# Three ways to put a narrow well on a grid

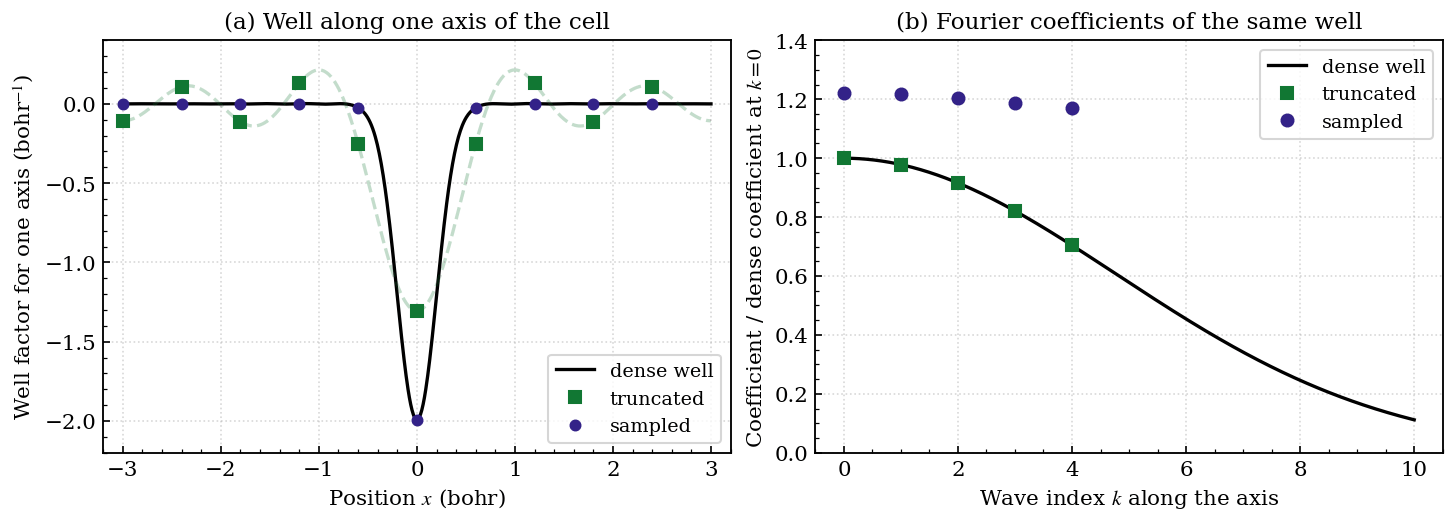

A computer model of electrons in a box often needs a fine grid for the sharp pull near a nucleus and a coarse one for the smooth part of the electron charge. How should the coarse grid learn about the sharp pull? The figure tests this on a model well, about 0.5 bohr wide at half its depth, in a box 6 bohr across.

**Sampling is best for local values.** The blue circles in (a) copy the black curve at ten points, 0.6 bohr apart. If you want to know how deep the well is at one of those points, use these.

Their total is another matter. The true area under this curve has size 1. For the circles, only the centre and its two neighbours count: $(2.0+2\times0.02)\times0.6\approx1.2$. One deep point is standing in for a whole interval in which the well is mostly shallower.

Panel (b) gives the same excess by another route. It splits the well into waves, with $k$ counting how many fit across the box. On ten equally spaced points, a wave with $k=10$ has the same value everywhere, so it passes for a constant. Read the black curve at its right-hand end, double it because waves run both ways, and add 1. You arrive at the leftmost blue circle. The full well multiplies three such factors, one per direction, so its total strength grows by that number cubed: about 1.8 times.

**Truncation is best for energies on a coarse grid.** The green squares keep the waves up to $k=4$ and discard the rest. In (a) they look poor: the centre loses about a third of its depth, and some squares even rise above zero. In (b) they sit exactly on the black curve.

That is the agreement the energy needs. The smooth charge is carried to the fine grid using only these same waves, and a wave in the charge responds only to its matching wave in the well. The discarded part would have added nothing to their shared energy. The ripples are harmless here because the charge cannot detect what would cancel them.

In a simplified calculation with two electrons in this well, truncation on the coarse grid came within 0.00012 hartree of the energy found with the fine grid throughout. Sampling ended 0.25 hartree too high: the electrons had settled into a well that was too strong, but their energy was counted in the real one.

**The fine grid is best when the charge itself has sharp detail.** Then the waves beyond $k=4$ matter, and (b) shows how much of the well lives there. The price is 30 points per direction instead of 10, or 27 times as many in the box.

So the choice follows the question: sample to know the well at a point, truncate to know what it does to a smooth charge, and pay for the fine grid when the charge is sharp too.